# Gärtner's internal quantum efficiency of a front-illuminated photodiode

## Problem

A planar photodiode is lit through its front surface. A depletion region of width $W$ starts at that surface and lies above a thick neutral base with minority-carrier diffusion length $L$. The absorption coefficient is $a$.

- **(a)** Derive the internal quantum efficiency $\eta$ from the steady-state diffusion equation.
- **(b)** Derive it again from the random motion of a single carrier.
- **(c)** State what each route assumes.
- **(d)** Evaluate $\eta$ for a model silicon photodiode with $W$ = 3 µm at a wavelength of 850 nm.

## Conventions and shared premises

The depth $x$ is measured from the illuminated surface. The depletion region occupies $0<x<W$ and the base occupies $x>W$; the distance into the base is $s=x-W$. The base is p-type, so its minority carriers are electrons. The n-type contact at $x=0$ is given zero thickness. The depletion field points along $+x$ and drives electrons to the surface and holes to the base.

Let $q>0$ be the elementary charge and $\Phi$ the photon flux that enters the semiconductor, counted after reflection. The photocurrent density $J$ is the current density under light minus that in the dark at the same bias, taken positive along $+x$. The internal quantum efficiency is defined as

$$\eta=\frac{J}{q\Phi}.$$

Both routes use five premises.

1. **Geometry.** The diode and the illumination are laterally uniform and unbounded. The base extends to infinite depth, and the light does not change $W$.
2. **Generation.** Monochromatic light travels along $+x$ and obeys the Beer–Lambert law with the same $a>0$ in both regions. Each absorbed photon creates one electron–hole pair, and recombination creates no new pairs.
3. **Depletion region.** Every pair created there is separated, without recombination in the volume or at the surface and without multiplication.
4. **Base.** The base is uniform, field-free and in low injection. Its electrons have a constant diffusion coefficient $D$ and a constant lifetime $\tau$, and $L=\sqrt{D\tau}$.
5. **Depletion edge.** An electron that reaches $x=W$ from the base is swept to the contact and does not return.

By premise 2 the generation rate per unit volume is

$$G(x)=a\Phi\,e^{-ax}. \tag{1}$$

Its integral over all depths is $\Phi$, so $\eta$ is also the collected charge, in units of $q$, per absorbed photon.

## (a) Route A: the steady-state diffusion equation

**Step 1. Choose the plane at which the current is counted.** In a steady state, charge conservation makes the total current the same at every depth. We evaluate it at $x=W$. With $j_p$ and $j_n$ the light-induced particle fluxes of holes and electrons along $+x$,

$$J=q\,[\,j_p(W)-j_n(W)\,]. \tag{2}$$

**Step 2. Find the hole flux.** In the depletion region there is no recombination, so the continuity equation reads $dj_p/dx=G$. The contact has no thickness in which to absorb light and the surface removes no holes, so $j_p(0)=0$. Integration of (1) gives

$$j_p(W)=\Phi\left(1-e^{-aW}\right). \tag{3}$$

**Step 3. Set up the equation in the base.** Let $n(s)$ be the light-induced electron density, and let primes denote derivatives with respect to $s$. Without a field the flux is given by Fick's law, $j_n=-Dn'$. The continuity equation $j_n'=G-n/\tau$ becomes

$$Dn''-\frac{n}{\tau}=-a\Phi\,e^{-aW}e^{-as}. \tag{4}$$

Premise 5 makes the edge a perfect sink, and the light-induced density dies out deep in the base:

$$n(0)=0,\qquad n(s)\to0\quad\text{as }s\to\infty. \tag{5}$$

**Step 4. Solve it.** Take first $aL\neq1$. The trial function $Ce^{-as}$ satisfies (4) if $C\,(Da^2-1/\tau)=-a\Phi e^{-aW}$. With $D\tau=L^2$ this gives

$$C=\frac{a\tau\,\Phi\,e^{-aW}}{1-a^2L^2}.$$

The homogeneous equation has the solutions $e^{-s/L}$ and $e^{s/L}$, so the general solution is

$$n(s)=Ce^{-as}+Ae^{-s/L}+Be^{s/L}.$$

The condition at infinity requires $B=0$, and the condition at the edge then requires $A=-C$. Hence

$$n(s)=\frac{a\tau\,\Phi\,e^{-aW}}{1-a^2L^2}\left(e^{-as}-e^{-s/L}\right). \tag{6}$$

The bracket and the denominator both have the sign of $1-aL$, so the density is positive for $s>0$.

**Step 5. Find the electron flux at the edge.** Differentiating (6) at $s=0$,

$$-j_n(W)=Dn'(0)=\frac{aL^2\,\Phi\,e^{-aW}}{1-a^2L^2}\left(\frac1L-a\right)=\Phi\,e^{-aW}\frac{aL}{1+aL}. \tag{7}$$

The last step cancels the common factor $1-aL$. The flux $j_n(W)$ is negative, since the electrons move towards the surface, and so it adds to the hole term in (2).

For $aL=1$ the source in (4) is itself a homogeneous solution. Substitution shows that

$$n(s)=\frac{\Phi\,e^{-aW}}{2D}\,s\,e^{-s/L}$$

then satisfies (4) and (5). It gives $Dn'(0)=\tfrac12\Phi e^{-aW}$, which is the value of (7) at $aL=1$. Equation (7) therefore holds for every $aL>0$.

**Step 6. Add the two parts.** Inserting (3) and (7) in (2) and dividing by $q\Phi$,

$$\eta=\left(1-e^{-aW}\right)+e^{-aW}\frac{aL}{1+aL},$$

that is,

$$\boxed{\eta=1-\frac{e^{-aW}}{1+aL}} \tag{8}$$

**Check by particle balance.** The recombination rate per unit area in the base follows from (6):

$$\int_0^\infty\frac{n}{\tau}\,ds=\frac{a\Phi\,e^{-aW}}{1-a^2L^2}\left(\frac1a-L\right)=\frac{\Phi\,e^{-aW}}{1+aL}.$$

This equals $\Phi(1-\eta)$, so the collected and the recombined pairs together account for every photon.

## (b) Route B: first passage of a single electron

**Step 1. Write the efficiency as a probability.** Follow one photon that has entered the semiconductor. By the Beer–Lambert law it is absorbed between $x$ and $x+dx$ with probability $ae^{-ax}dx$. If the electron it creates reaches the n-type contact, the hole is left on the p side and a charge $q$ passes through the external circuit. If the electron recombines in the base, the pair vanishes and no net charge passes. Thus $\eta$ is the probability that the electron is collected.

By premise 3 that probability is 1 for a pair created in the depletion region. Call it $P(s)$ for a pair created at a distance $s$ into the base. Then

$$\eta=\int_0^W ae^{-ax}\,dx+\int_0^\infty ae^{-a(W+s)}P(s)\,ds. \tag{9}$$

**Step 2. Find the time of first arrival without recombination.** Model the depth coordinate of the electron as Brownian motion starting at $s>0$. Until it first touches the edge, the electron moves like a free walker on an unbounded line. The position $y$ of that walker, measured from the edge, has at time $t$ the Gaussian probability density with mean $s$ and variance $2Dt$:

$$p(y,t)=\frac{1}{\sqrt{4\pi Dt}}\exp\left[-\frac{(y-s)^2}{4Dt}\right]. \tag{10}$$

With $\operatorname{erfc}z=(2/\sqrt\pi)\int_z^\infty e^{-u^2}du$, the probability of finding the free walker beyond the edge is

$$\int_{-\infty}^0p(y,t)\,dy=\frac12\operatorname{erfc}\frac{s}{2\sqrt{Dt}}.$$

Paths are continuous, so each path that ends beyond the edge has touched it. After the first touch the motion is symmetric and independent of its past, so a path that has touched is equally likely to end on either side. This is the reflection principle: the probability $F(t)$ of a touch by time $t$ is twice the probability of ending beyond the edge,

$$F(t)=\operatorname{erfc}\frac{s}{2\sqrt{Dt}}.$$

Since $F\to1$ as $t\to\infty$, an electron that did not recombine would be collected with probability 1. The probability density of the first-arrival time is

$$f(t)=\frac{dF}{dt}=\frac{s}{\sqrt{4\pi Dt^3}}\exp\left(-\frac{s^2}{4Dt}\right). \tag{11}$$

**Step 3. Include recombination.** The electron recombines with a constant probability $1/\tau$ per unit time, whatever its path. It therefore survives to time $t$ with probability $e^{-t/\tau}$. It is collected if it is still present at its first arrival, so

$$P(s)=\int_0^\infty f(t)\,e^{-t/\tau}\,dt. \tag{12}$$

**Step 4. Evaluate the integral.** Put $u=s/(2\sqrt{Dt})$ and $b=s/(2L)$. Then $t/\tau=b^2/u^2$ and $f(t)\,|dt|=(2/\sqrt\pi)\,e^{-u^2}|du|$, so

$$P=\frac{2}{\sqrt\pi}K(b),\qquad K(b)=\int_0^\infty\exp\left(-u^2-\frac{b^2}{u^2}\right)du.$$

For $b>0$, differentiate under the integral sign and substitute $v=b/u$, for which $|dv|=b\,|du|/u^2$:

$$\frac{dK}{db}=-2\int_0^\infty\frac{b}{u^2}\exp\left(-u^2-\frac{b^2}{u^2}\right)du=-2\int_0^\infty\exp\left(-\frac{b^2}{v^2}-v^2\right)dv=-2K.$$

The integrand of $K$ is bounded by $e^{-u^2}$, so $K$ is continuous at $b=0$, where it equals the Gaussian integral $\sqrt\pi/2$. Hence $K(b)=(\sqrt\pi/2)\,e^{-2b}$ and

$$P(s)=e^{-s/L}. \tag{13}$$

The diffusion length is thus the distance from the edge at which the collection probability has fallen to $1/e$.

**Step 5. Average over the absorption depth.** Inserting (13) in (9),

$$\eta=1-e^{-aW}+\frac{a\,e^{-aW}}{a+1/L}=1-\frac{e^{-aW}}{1+aL}.$$

This is (8), obtained without solving (4). The integral converges for every $aL>0$, so $aL=1$ needs no separate treatment.

The loss $1-\eta$ is a product of two probabilities. The factor $e^{-aW}$ is the probability that the photon crosses the depletion region. The factor $1/(1+aL)$ is the probability that an electron created in the base recombines before it reaches the edge.

## (c) What each route assumes

Both routes rest on premises 1 to 5, which set the range of validity of (8). They express those premises in different forms.

| Ingredient | Route A | Route B |
|---|---|---|
| Object followed | Mean electron density | One electron, independent of the others |
| Transport in the base | Fick's law with constant $D$ and no drift | Continuous paths with independent, symmetric Gaussian increments |
| Recombination | Rate $n/\tau$, linear in the density | Constant probability $1/\tau$ per unit time |
| Depletion edge | Boundary condition $n(0)=0$ | Removal at the first touch |
| Thick base | Density vanishing at infinity | No second boundary for the walker |
| Time | Steady illumination | Charge counted over unlimited time |

**Route A** assumes a steady state twice: to count the current at a single plane, and to drop the time derivative from the continuity equations. It uses the exponential form of $G$ in choosing the particular solution. Constant $D$, $\tau$ and $W$ make the problem linear, so that the dark current can be subtracted and $\Phi$ cancels from $\eta$. Besides the efficiency, this route yields the density profile (6).

**Route B** assumes no steady state, so (8) also gives the mean number of electrons collected per photon of a short pulse. The upper limit in (12) requires that late arrivals be counted; a finite counting time gives less, because the integrand is positive. The generation profile plays no part in the derivation of (13), so $P(s)$ applies to other profiles as well. Besides the efficiency, this route yields the arrival-time density $f(t)\,e^{-t/\tau}$.

**Why the routes agree.** The Gaussian (10) satisfies $\partial p/\partial t=D\,\partial^2p/\partial y^2$, so $D$ is the same coefficient in both. Further, (13) satisfies $DP''=P/\tau$ with $P(0)=1$. Multiply $Dn''-n/\tau=-G$ by $P$ and integrate twice by parts over the base. The volume terms containing $n$ cancel, and with (5) the boundary terms reduce to $-Dn'(0)$. Therefore

$$Dn'(0)=\int_0^\infty G(W+s)\,P(s)\,ds.$$

The left side is the flux of route A and the right side is the weighted generation of route B. Their agreement checks the two calculations; it does not test the premises that they share.

## (d) Model silicon photodiode

At 850 nm the photon energy is $hc/\lambda$ = 1.46 eV, with $h$ Planck's constant, $c$ the speed of light and $\lambda$ the vacuum wavelength. The band gap of silicon at room temperature is 1.12 eV (compiled value, Wing 2021). The photon energy lies between one and two band gaps, enough for one pair and too little for two, which is consistent with premise 2.

Take as assumed model parameters $a$ = 0.05 µm⁻¹, $D$ = 25 cm²/s and $\tau$ = 1 µs. The efficiencies below are those of this model. The diffusion length is $L$ = 50 µm, so that $aW$ = 0.150 and $aL$ = 2.50.

| Fate of an entering photon | Expression | Probability |
|---|---|---|
| Absorbed in the depletion region, collected | $1-e^{-aW}$ | 0.139 |
| Absorbed in the base, collected | $e^{-aW}aL/(1+aL)$ | 0.615 |
| Absorbed in the base, lost | $e^{-aW}/(1+aL)$ | 0.246 |

The first two entries add to the internal quantum efficiency, **$\eta$ = 0.754**. Diffusion from the base supplies the larger part of the photocurrent, 81.5 %.

The dependence on the two lengths follows from (8):

$$\frac{\partial\eta}{\partial W}=\frac{a\,e^{-aW}}{1+aL},\qquad\frac{\partial\eta}{\partial L}=\frac{a\,e^{-aW}}{(1+aL)^2}.$$

Both derivatives are positive. A small increase of $W$ gains $1+aL$ times as much as the same increase of $L$, here a factor of 3.50. At fixed $a$ and $W$, the efficiency rises from $1-e^{-aW}$ = 0.139 for $L\to0$, where the base contributes nothing, to 1 for $L\to\infty$, where every electron created in the base reaches the depletion edge.

The contribution of the base passes through a maximum between $a=1/L$ and $a=1/W$ when $\eta$ and its two parts are plotted against the absorption coefficient at fixed $W$ = 3 µm and $L$ = 50 µm. For $a\ll1/L$ most pairs are created too deep to be collected and $\eta$ is small, while for $a\gg1/W$ the depletion region absorbs nearly all the light and $\eta$ approaches 1. The model value $a$ = 0.05 µm⁻¹ lies between these limits, where the base supplies most of the photocurrent.

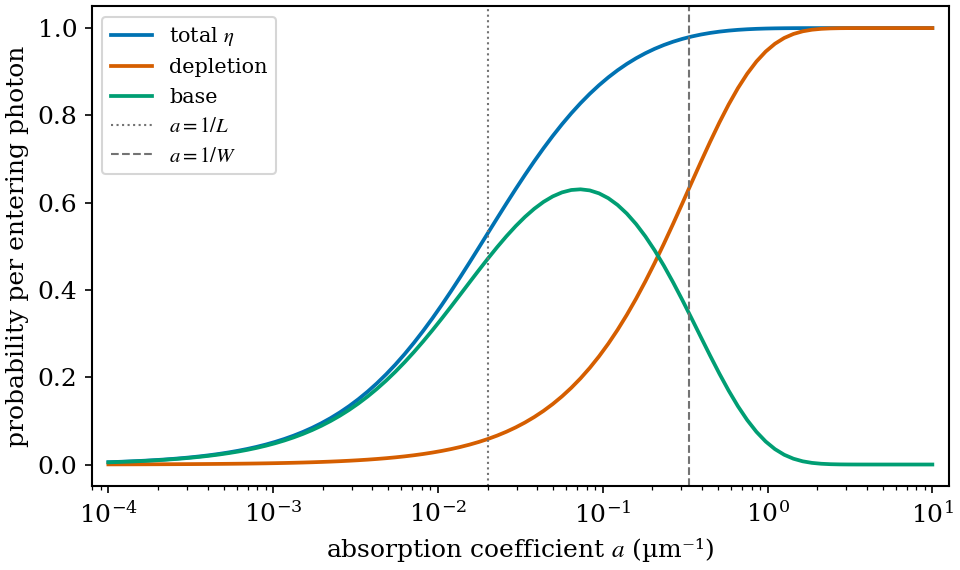

